\section*{Premises and conventions}

I derive the error of a resistance that is inferred from the reflection of a voltage pulse. I start from four premises.

\begin{enumerate}
\item The line is uniform and lossless, with constant inductance $L'$ and capacitance $C'$ per unit length, both known without error. It lies along $x\le 0$ and ends at $x=0$. The voltage between its conductors is $V(x,t)$, and the current $I(x,t)$ counts as positive toward the end.
\item The device at $x=0$ is a lumped linear resistor without inductance or capacitance. Its resistance $R$, with $0<R<\infty$, is constant during the pulse, so that $V(0,t)=R\,I(0,t)$.
\item The line starts without voltage or current. A matched source launches one rectangular pulse of height $V_i>0$ and duration $t_p$, and absorbs whatever returns. A probe at $x=-d$ records the voltage without loading the line, and it is far enough from the device to see the incident and reflected pulses separately.
\item The reflection coefficient $\Gamma$, the signed ratio of reflected to incident pulse height, is read as $\Gamma_m=\Gamma+\delta$ with $|\delta|\le\varepsilon$. The bound $\varepsilon>0$ is absolute and is the same for every $R$. I consider resistances for which $\varepsilon<1-|\Gamma|$, so that each possible reading lies between $-1$ and $1$.
\end{enumerate}

An error means the inferred value minus the true value, and a relative error is that difference divided by the true value.

\section*{Waves on the line}

Under premise 1, Kirchhoff's laws for a short piece of line give the telegrapher's equations,
\begin{equation}
\frac{\partial V}{\partial x}=-L'\frac{\partial I}{\partial t},
\qquad
\frac{\partial I}{\partial x}=-C'\frac{\partial V}{\partial t}.
\label{eq:tele}
\end{equation}
I define the characteristic impedance $Z_0=\sqrt{L'/C'}$ and the speed $u=1/\sqrt{L'C'}$, so that $L'=Z_0/u$ and $C'=1/(Z_0u)$. Multiplying the second equation by $Z_0$, then adding it to the first and subtracting it from the first, I get
\begin{equation}
\frac{\partial}{\partial x}\,(V\pm Z_0I)
=\mp\frac{1}{u}\,\frac{\partial}{\partial t}\,(V\pm Z_0I).
\label{eq:char}
\end{equation}
Thus $V+Z_0I$ is a function of $t-x/u$, and $V-Z_0I$ is a function of $t+x/u$. I call these functions $2f$ and $2g$ and solve for voltage and current:
\begin{equation}
V=f(t-x/u)+g(t+x/u),
\qquad
Z_0I=f(t-x/u)-g(t+x/u).
\label{eq:waves}
\end{equation}
The wave $f$ travels toward the device and $g$ travels away from it. By premise 3 the source does not reflect $g$, so $f$ consists of the single launched pulse.

\section*{Reflection and its inversion}

I insert \eqref{eq:waves} at $x=0$ into the condition of premise 2:
\begin{equation}
f(t)+g(t)=\frac{R}{Z_0}\,\bigl[f(t)-g(t)\bigr].
\end{equation}
Collecting terms gives $(R+Z_0)\,g=(R-Z_0)\,f$. The reflected pulse is therefore a scaled copy of the incident one, with height $V_r=\Gamma V_i$, where
\begin{equation}
\Gamma=\frac{R-Z_0}{R+Z_0}.
\label{eq:gamma}
\end{equation}
The probe records $f(t+d/u)+\Gamma f(t-d/u)$. The two pulses are displaced by $2d/u$, so the separation demanded in premise 3 means $t_p<2d/u$.

From \eqref{eq:gamma} I form three combinations:
\begin{equation}
1+\Gamma=\frac{2R}{R+Z_0},
\qquad
1-\Gamma=\frac{2Z_0}{R+Z_0},
\qquad
1-\Gamma^2=\frac{4RZ_0}{(R+Z_0)^2}.
\label{eq:combos}
\end{equation}
The first two are positive, so $|\Gamma|<1$. Their quotient is $R/Z_0$, which inverts \eqref{eq:gamma}. I define the inferred resistance $R_m$ by applying the same inversion to the reading:
\begin{equation}
R=Z_0\,\frac{1+\Gamma}{1-\Gamma},
\qquad
R_m=Z_0\,\frac{1+\Gamma+\delta}{1-\Gamma-\delta}.
\label{eq:invert}
\end{equation}
Premise 4 makes $R_m$ positive and finite. With $r=R/Z_0$, its two conditions $\varepsilon<1+\Gamma$ and $\varepsilon<1-\Gamma$ become, by \eqref{eq:combos},
\begin{equation}
\frac{\varepsilon}{2-\varepsilon}<r<\frac{2-\varepsilon}{\varepsilon}.
\label{eq:range}
\end{equation}

\section*{A bound on the reading that is independent of the device}

To connect premise 4 with the recorded voltages, I let the two pulse heights be read with errors $n_i$ and $n_r$, each at most $\nu V_i$ in magnitude, with $\nu<1$. Then
\begin{equation}
\delta=\frac{\Gamma V_i+n_r}{V_i+n_i}-\Gamma
=\frac{n_r-\Gamma n_i}{V_i+n_i}.
\end{equation}
The numerator is at most $\nu V_i(1+|\Gamma|)$ in magnitude, and the denominator is at least $V_i(1-\nu)$. Hence
\begin{equation}
|\delta|\le\frac{\nu\,(1+|\Gamma|)}{1-\nu}<\frac{2\nu}{1-\nu}.
\label{eq:reading}
\end{equation}
The last expression does not contain $R$. Setting it equal to $\varepsilon$, I find that $\nu\le\varepsilon/(2+\varepsilon)$ is sufficient for $|\delta|\le\varepsilon$ at every resistance.

\section*{Propagation of the error}

I subtract the two expressions in \eqref{eq:invert} and put them over a common denominator:
\begin{equation}
R_m-R=Z_0\,
\frac{(1+\Gamma+\delta)(1-\Gamma)-(1+\Gamma)(1-\Gamma-\delta)}
{(1-\Gamma)(1-\Gamma-\delta)}.
\end{equation}
The products $(1+\Gamma)(1-\Gamma)$ cancel in the numerator, leaving $\delta(1-\Gamma)+\delta(1+\Gamma)=2\delta$. Division by $R$ from \eqref{eq:invert} gives the relative error, without any expansion in $\delta$:
\begin{equation}
e\equiv\frac{R_m-R}{R}
=\frac{2\delta}{(1+\Gamma)(1-\Gamma-\delta)}
=\frac{A\,\delta}{1-\kappa\delta}.
\label{eq:finite}
\end{equation}
In the last step I took the factor $1-\Gamma$ out of the second bracket and introduced two coefficients, which \eqref{eq:combos} expresses through the resistance:
\begin{equation}
A=\frac{2}{1-\Gamma^2}=\frac{(R+Z_0)^2}{2RZ_0},
\qquad
\kappa=\frac{1}{1-\Gamma}=\frac{R+Z_0}{2Z_0}.
\label{eq:coeffs}
\end{equation}
I call $A$ the amplification factor. To first order in $\delta$, equation \eqref{eq:finite} is the result I set out to derive:
\begin{equation}
\boxed{\;\frac{R_m-R}{R}\simeq\frac{(R+Z_0)^2}{2RZ_0}\,\delta\;}
\label{eq:main}
\end{equation}
Since $A>0$, a reading of $\Gamma$ that is too high gives a resistance that is too high.

To state how small $\delta$ has to be, I subtract the first-order term from \eqref{eq:finite}:
\begin{equation}
e-A\delta=A\delta\,\frac{\kappa\delta}{1-\kappa\delta},
\qquad
|e-A\delta|\le A|\delta|\,\frac{\kappa\varepsilon}{1-\kappa\varepsilon}.
\label{eq:remainder}
\end{equation}
The inequality uses $\kappa\varepsilon<1$, which follows from premise 4. Equation \eqref{eq:main} thus holds under the four premises together with $\kappa\varepsilon\ll1$. For $R\le Z_0$ I have $\kappa\le1$, so the omitted part is at most the fraction $\varepsilon/(1-\varepsilon)$ of the retained part, however large $A$ is. For $R\gg Z_0$ the condition becomes $\varepsilon\ll2Z_0/R$.

\section*{The minimum and the two limits}

Using $(R+Z_0)^2=(R-Z_0)^2+4RZ_0$ in \eqref{eq:coeffs}, I obtain
\begin{equation}
A=2+\frac{(R-Z_0)^2}{2RZ_0}\ge2.
\label{eq:min}
\end{equation}
The second term vanishes at $R=Z_0$ and is positive elsewhere. At fixed $\delta$, the first-order relative error is therefore least in magnitude for a matched device, where it equals $2\delta$.

Expanding the square in \eqref{eq:coeffs} instead gives
\begin{equation}
A=\frac{1}{2r}+1+\frac{r}{2}
=\frac{Z_0}{2R}\,(1+r)^2.
\label{eq:expanded}
\end{equation}
The middle expression is unchanged under $r\to1/r$. A resistance that lies below $Z_0$ by some factor thus has the same amplification as one that lies above $Z_0$ by that factor. The derivative $dA/dr=(1-r^{-2})/2$ is negative for $r<1$ and positive for $r>1$, so $A$ rises monotonically on each side of the match. The limiting forms are
\begin{equation}
A\simeq\frac{Z_0}{2R}\quad(R\ll Z_0),
\qquad
A\simeq\frac{R}{2Z_0}\quad(R\gg Z_0).
\label{eq:limits}
\end{equation}
By \eqref{eq:expanded}, the true factor exceeds the small-resistance form by the factor $(1+r)^2$. For small $R$ within the range \eqref{eq:range}, the relative error is $Z_0\delta/(2R)$ to leading order. The absolute error is then $Z_0\delta/2$, which is independent of $R$.

I can trace the amplification to the voltage and current at the device. During the pulse, \eqref{eq:waves} gives
\begin{equation}
V_d=V_i\,(1+\Gamma),
\qquad
I_d=\frac{V_i}{Z_0}\,(1-\Gamma).
\label{eq:device}
\end{equation}
The common factor $V_i$ cancels in $R=V_d/I_d$, so I hold it fixed. Replacing $\Gamma$ by $\Gamma+\delta$ changes $V_d$ by the fraction $\delta/(1+\Gamma)$ and $I_d$ by the fraction $-\delta/(1-\Gamma)$. To first order the relative error of a quotient is the difference of these fractions, so
\begin{equation}
A=\frac{1}{1+\Gamma}+\frac{1}{1-\Gamma}
=\frac{R+Z_0}{2R}+\frac{R+Z_0}{2Z_0},
\label{eq:split}
\end{equation}
which sums to \eqref{eq:coeffs}. The first term belongs to the voltage and the second to the current, and their ratio is $Z_0/R$. For small $R$ the reflection coefficient approaches $-1$, and $V_d=V_i+V_r$ is a small difference between two nearly equal magnitudes. This cancellation produces the growth as $Z_0/(2R)$.

\section*{Worst case for a finite bound}

From \eqref{eq:finite}, $\partial e/\partial\delta=A/(1-\kappa\delta)^2$ is positive. The extreme errors therefore occur at $\delta=\pm\varepsilon$:
\begin{equation}
-\frac{A\varepsilon}{1+\kappa\varepsilon}\le e\le
\frac{A\varepsilon}{1-\kappa\varepsilon}
=\frac{2\varepsilon}{(1+\Gamma)(1-\Gamma-\varepsilon)}.
\label{eq:bounds}
\end{equation}
The upper limit has the larger magnitude, because its denominator $1-\kappa\varepsilon$ is the smaller one. The two brackets in the last expression are positive and have the fixed sum $2-\varepsilon$, so their product is greatest when they are equal. This happens at $\Gamma=-\varepsilon/2$, which satisfies premise 4 for $\varepsilon<2/3$. The best resistance and its worst-case error are then
\begin{equation}
R_*=Z_0\,\frac{2-\varepsilon}{2+\varepsilon},
\qquad
e_*=\frac{2\varepsilon}{(1-\varepsilon/2)^2}.
\label{eq:best}
\end{equation}
To leading order in $\varepsilon$ these are $Z_0$ and $2\varepsilon$, in agreement with \eqref{eq:min}.

\section*{Resistances that meet a tolerance}

I now require the first-order bound $A\varepsilon$ to be at most a tolerance $\eta<1$, and I write $M=\eta/\varepsilon$. Equation \eqref{eq:split} shows that $A>1/(1-|\Gamma|)$, so any resistance meeting this requirement also lies in the range of premise 4. Multiplying $A\le M$ by $2r$ and using \eqref{eq:expanded} gives
\begin{equation}
r^2-2(M-1)\,r+1\le0.
\end{equation}
By \eqref{eq:min} there is no positive solution for $M<2$. For $M\ge2$ the solutions lie between the two roots:
\begin{equation}
r_-\le\frac{R}{Z_0}\le r_+,
\qquad
r_\pm=M-1\pm\sqrt{M(M-2)}.
\label{eq:window}
\end{equation}
The product of the roots is $1$, so the geometric mean of the limiting resistances is $Z_0$. For a fixed device and fixed $\varepsilon$, the same relation restricts the line impedance to $Rr_-\le Z_0\le Rr_+$.

\section*{Numerical illustration}

I model a silicided resistor as the ideal resistor of premise 2, with $R=10\,\Omega$. I assume a line with $Z_0=50\,\Omega$ and $u=0.2$~m/ns, a probe distance $d=1$~m, and a pulse with $V_i=10$~V and $t_p=5$~ns. I also assume a reading bound $\varepsilon=0.01$ and a tolerance of 3\,\%. The figures that follow are those of this model.

The round trip from the probe takes 10~ns, which exceeds $t_p$, so the pulses are separate. Equation \eqref{eq:gamma} gives $\Gamma=-0.667$, and the condition $\varepsilon<1-|\Gamma|$ is met. The reflected height is $V_r=-6.67$~V. By \eqref{eq:device} the resistor carries 333~mA at 3.33~V. According to \eqref{eq:reading}, reading each pulse height to within 49.8~mV secures the assumed bound.

The amplification factor is
\begin{equation}
A=\frac{(R+Z_0)^2}{2RZ_0}=3.60.
\end{equation}
In \eqref{eq:split} the voltage contributes 3 and the current contributes 0.600. The small-resistance form \eqref{eq:limits} gives 2.50, which has to be multiplied by $(1+r)^2=1.44$ to recover $A$. The first-order bound on the relative error is 3.60\,\%, or $0.360\,\Omega$. A matched device read with the same $\varepsilon$ would have 2\,\%.

With $\kappa\varepsilon=0.00600$, the finite limits \eqref{eq:bounds} are $-3.58\,\%$ and $+3.62\,\%$. The inferred resistance thus lies between $9.64\,\Omega$ and $10.36\,\Omega$.

For the assumed tolerance, \eqref{eq:window} admits resistances from $13.4\,\Omega$ to $187\,\Omega$, and the resistor lies below this interval. To meet the tolerance at first order, I can reduce the reading bound to $\varepsilon\le\eta/A=0.00833$ on the same line, or keep $\varepsilon$ and choose a line impedance between $2.68\,\Omega$ and $37.3\,\Omega$.

The magnitude of the relative error at $\delta=\pm\varepsilon$ is plotted against $R$ on a logarithmic resistance axis, with $Z_0=50\,\Omega$ and $\varepsilon=0.01$ held fixed. The first-order bound $A\varepsilon$ is symmetric about its minimum of 2\,\% at $R=Z_0$, and it stays within the tolerance of 3\,\% between $Z_0r_-=13.4\,\Omega$ and $Z_0r_+=187\,\Omega$. The two finite limits \eqref{eq:bounds} lie close to it for small $R$ and separate from it on either side at large $R$, where $\kappa\varepsilon$ grows.

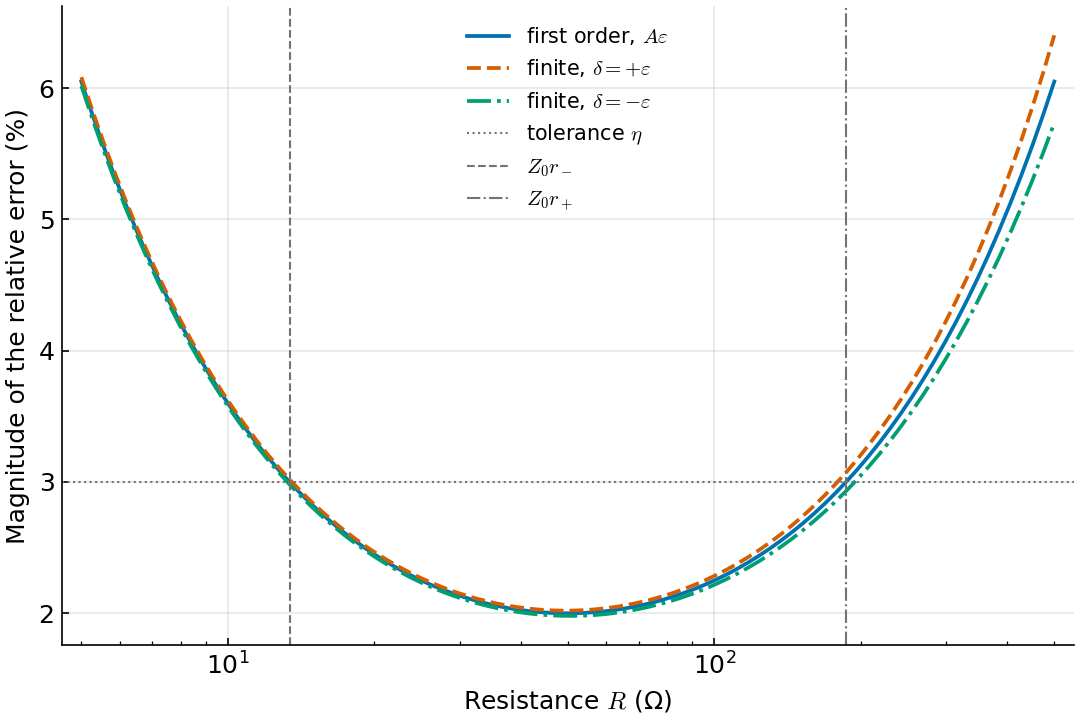

